# Peak current of an underdamped charged-device discharge

When a pin of a charged package touches ground, the stored charge leaves through that pin. The peak current follows from a series circuit with four parameters: the initial voltage $V_0$, the device capacitance $C$, and the inductance $L$ and resistance $R$ of the discharge path.

## Premises and conventions

1. The conductors of the device share one potential $v(t)$ relative to ground. The charge on them is $Q = Cv$ with constant $C$.
2. Contact is made at $t=0$. From then on the path from the device to ground is a constant inductance $L$ in series with a constant resistance $R>0$. The resistance of the spark is included in $R$.
3. Before contact the device is at $v = V_0 > 0$ and no current flows.
4. The current $I(t)$ is counted positive when positive charge flows from the device to ground. For negative $V_0$ every current and voltage below changes sign, because the circuit is linear.
5. The circuit is underdamped. With

$$
\omega_0 = \frac{1}{\sqrt{LC}}, \qquad z = \frac{R}{2}\sqrt{\frac{C}{L}},
$$

this means $0<z<1$. Here $\omega_0$ is the undamped angular frequency and $z$ the damping ratio.

The result to be derived is

$$
I_p = V_0\sqrt{\frac{C}{L}}\,\exp\!\left(-\frac{z\arccos z}{\sqrt{1-z^2}}\right).
$$

## The circuit equation

The charge on the device falls at the rate at which current leaves it, so $dQ/dt = -I$. With $Q = Cv$ this gives

$$
\frac{dv}{dt} = -\frac{I}{C}. \tag{1}
$$

The device voltage equals the sum of the voltages across the inductance and the resistance:

$$
v = L\frac{dI}{dt} + RI. \tag{2}
$$

Differentiating (2) and inserting (1) eliminates $v$:

$$
L\frac{d^2I}{dt^2} + R\frac{dI}{dt} + \frac{I}{C} = 0.
$$

Now divide by $L$. The last coefficient becomes $1/(LC) = \omega_0^2$. The middle one becomes $R/L = 2z\omega_0$, since

$$
2z\omega_0 = R\sqrt{\frac{C}{L}}\,\frac{1}{\sqrt{LC}} = \frac{R}{L}.
$$

Hence

$$
\frac{d^2I}{dt^2} + 2z\omega_0\frac{dI}{dt} + \omega_0^2 I = 0. \tag{3}
$$

Two initial conditions are needed. The voltage across the inductance is finite, so its current cannot jump, and $I(0)=0$. The finite current cannot change the charge on the capacitance instantaneously, so $v(0)=V_0$. Equation (2) at $t=0$ then gives

$$
I(0)=0, \qquad \left.\frac{dI}{dt}\right|_{t=0} = \frac{V_0}{L}. \tag{4}
$$

## The current waveform

The trial function $e^{st}$ satisfies (3) if $s^2 + 2z\omega_0 s + \omega_0^2 = 0$. For $0<z<1$ the roots are complex:

$$
s = -z\omega_0 \pm i\omega_d, \qquad \omega_d = \omega_0\sqrt{1-z^2}.
$$

The general real solution is therefore

$$
I(t) = e^{-z\omega_0 t}\left[A\sin(\omega_d t) + B\cos(\omega_d t)\right].
$$

The condition $I(0)=0$ requires $B=0$. The initial slope is then $A\omega_d$, and (4) gives $A = V_0/(L\omega_d)$. Since

$$
L\omega_d = L\omega_0\sqrt{1-z^2} = \sqrt{\frac{L}{C}}\,\sqrt{1-z^2},
$$

the current is

$$
I(t) = \frac{V_0}{\sqrt{1-z^2}}\sqrt{\frac{C}{L}}\; e^{-z\omega_0 t}\sin(\omega_d t). \tag{5}
$$

A linear second-order equation with constant coefficients has one solution for given initial value and slope, so (5) is the discharge current for all $t\ge 0$.

## The time of the first peak

The maximum of (5) comes before the maximum of the sine, because the exponential factor is already falling. To locate it, define the angle

$$
\theta = \arccos z, \qquad 0<\theta<\frac{\pi}{2},
$$

so that $\cos\theta = z$ and $\sin\theta = \sqrt{1-z^2}$. Differentiating (5) gives

$$
\frac{dI}{dt} = \frac{V_0}{\sin\theta}\sqrt{\frac{C}{L}}\;e^{-z\omega_0 t}
\left[\omega_d\cos(\omega_d t) - z\omega_0\sin(\omega_d t)\right].
$$

With $\omega_d = \omega_0\sin\theta$ and $z=\cos\theta$, the bracket is

$$
\omega_0\left[\sin\theta\cos(\omega_d t) - \cos\theta\sin(\omega_d t)\right]
= \omega_0\sin(\theta-\omega_d t).
$$

Since $\omega_0\sqrt{C/L} = 1/L$, the slope takes the form

$$
\frac{dI}{dt} = \frac{V_0}{L\sin\theta}\,e^{-z\omega_0 t}\sin(\theta-\omega_d t). \tag{6}
$$

The prefactor is positive. The slope is thus positive from $t=0$ until $\omega_d t=\theta$, and changes to negative there. The first stationary point is a maximum, at

$$
t_p = \frac{\theta}{\omega_d} = \frac{\arccos z}{\omega_0\sqrt{1-z^2}}. \tag{7}
$$

## The peak current

At $t_p$ the sine in (5) equals $\sin\theta = \sqrt{1-z^2}$, which cancels the square root in the denominator. The exponent is

$$
-z\omega_0 t_p = -\frac{z\arccos z}{\sqrt{1-z^2}} = -\theta\cot\theta.
$$

The peak current is therefore

$$
\boxed{\,I_p = V_0\sqrt{\frac{C}{L}}\,\exp\!\left(-\frac{z\arccos z}{\sqrt{1-z^2}}\right)
= V_0\sqrt{\frac{C}{L}}\;e^{-\theta\cot\theta}\,} \tag{8}
$$

**The first peak is the largest.** By (6), the stationary points lie at $\omega_d t_n = \theta + n\pi$ with $n = 0,1,2,\dots$ Since $\sin(\theta+n\pi) = (-1)^n\sin\theta$, the current there is

$$
I(t_n) = (-1)^n I_p\,\exp\!\left(-\frac{n\pi z}{\sqrt{1-z^2}}\right). \tag{9}
$$

The magnitudes decrease with $n$, so $I_p$ is the largest magnitude of the current in the whole discharge. The next extremum, $n=1$, has the opposite polarity.

## Bounds and dependence on the circuit

**Damping.** Let $g(\theta) = \theta\cot\theta$ be the quantity in the exponent. Its derivative is

$$
\frac{dg}{d\theta} = \cot\theta - \frac{\theta}{\sin^2\theta} = \frac{\sin 2\theta - 2\theta}{2\sin^2\theta} < 0,
$$

because $\sin x < x$ for $x>0$. As $z$ rises from 0 to 1, $\theta$ falls from $\pi/2$ to 0, and $g$ rises from 0 to its limit 1. Hence

$$
\frac{V_0}{e}\sqrt{\frac{C}{L}} < I_p < V_0\sqrt{\frac{C}{L}}. \tag{10}
$$

At fixed $V_0$, $L$ and $C$, added resistance lowers the peak. The upper bound is approached as $R\to 0$. The lower one is approached at critical damping, $z\to 1$, where $\sqrt{C/L}\to 2/R$ and $I_p\to 2V_0/(eR)$.

**Voltage at the peak.** At $t_p$ the slope $dI/dt$ vanishes, so (2) reduces to

$$
v(t_p) = RI_p. \tag{11}
$$

The current is positive for $0<t\le t_p$, so by (1) the device voltage has fallen below $V_0$. It follows that $I_p < V_0/R$. The ratio $RI_p/V_0$ is the fraction of the initial charge still on the device when the current peaks.

**Capacitance.** A change of $C$ alters both the prefactor of (8) and the damping ratio. At fixed $V_0$, $L$ and $R$, define the local exponent

$$
m = \frac{d\ln I_p}{d\ln C} = \frac12 - \frac{dg}{d\ln C}.
$$

Since $z\propto\sqrt C$, we have $dz/d\ln C = z/2$. Also $d\theta/dz = -1/\sin\theta$. The chain rule gives

$$
\frac{dg}{d\ln C} = \frac{\cos\theta\,(\theta-\sin\theta\cos\theta)}{2\sin^3\theta}.
$$

Putting both terms of $m$ over the denominator $2\sin^3\theta$ and using $\sin^2\theta+\cos^2\theta=1$ yields

$$
m = \frac{\sin\theta-\theta\cos\theta}{2\sin^3\theta}
= \frac{1-\theta\cot\theta}{2(1-z^2)}. \tag{12}
$$

Because $g<1$, $m$ is positive. Because $g$ increases with $z$, and $z$ with $C$, $m$ is below $1/2$. A larger capacitance thus raises the peak, but more slowly than $\sqrt C$. The limits are $m\to 1/2$ for $z\to 0$ and $m\to 1/6$ for $z\to 1$. The latter follows from the expansion $\theta\cot\theta = 1-\theta^2/3+\dots$ and $1-z^2 = \sin^2\theta$.

## Numerical illustration: a large ball-grid package

Consider a model of a large ball-grid package with $C$ = 30 pF, charged to $V_0$ = 500 V and grounded through one ball. The path has an assumed inductance $L$ = 10 nH and an assumed total resistance $R$ = 20 Ω. The numbers below are results of this model.

The characteristic impedance is $\sqrt{L/C}$ = 18.3 Ω, and the damping ratio is

$z = R/(2\sqrt{L/C})$ = 0.548.

This is less than 1, so (8) applies. The steps are:

| Quantity | Value |
|---|---|
| Undamped bound $V_0\sqrt{C/L}$ | 27.4 A |
| Angle $\theta=\arccos z$ | 0.991 rad |
| Exponent $\theta\cot\theta$ | 0.649 |
| Damping factor $e^{-\theta\cot\theta}$ | 0.523 |
| Peak current $I_p$ | 14.3 A |
| Time of the peak $t_p$ | 0.649 ns |
| Device voltage at the peak $RI_p$ | 286 V |
| Next extremum $I(t_1)$ | −1.83 A |
| Local exponent $m$ | 0.251 |

The package therefore discharges with a first peak of 14.3 A, reached 0.649 ns after contact.

The first peak becomes lower and comes earlier as the resistance grows, as the current (5) shows for $R$ = 5 Ω, 20 Ω and 35 Ω, with $V_0$ = 500 V, $C$ = 30 pF and $L$ = 10 nH held fixed. All three peaks stay below the undamped bound $V_0\sqrt{C/L}$, and the swing to negative current shrinks with added resistance until it is no longer visible at the largest $R$.

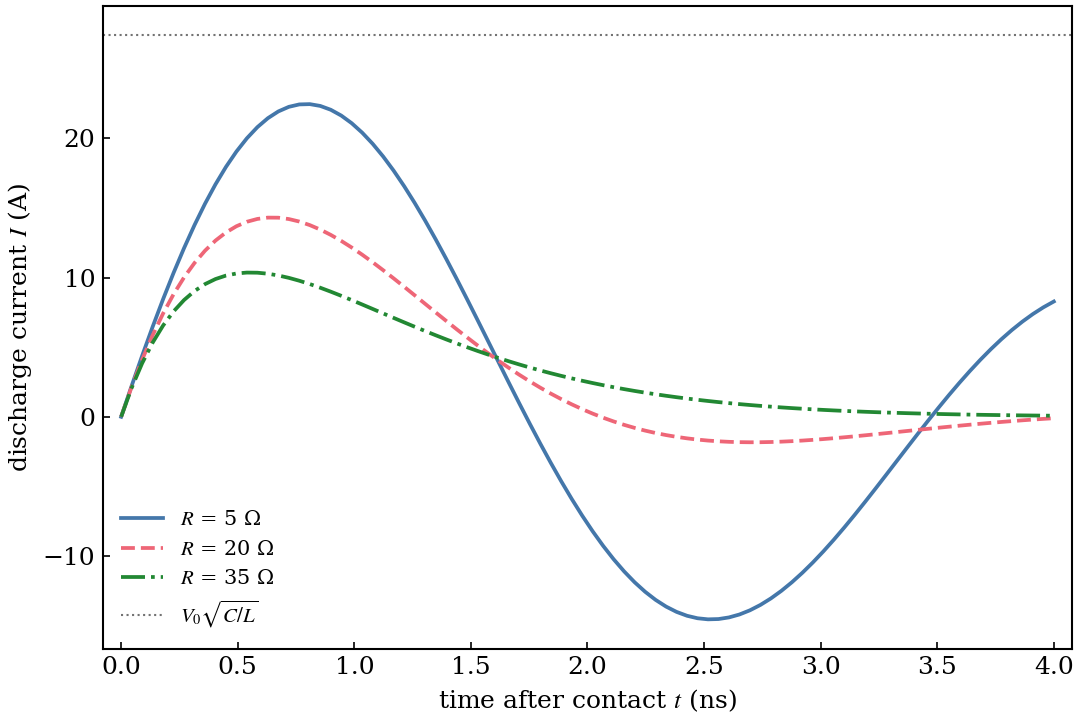

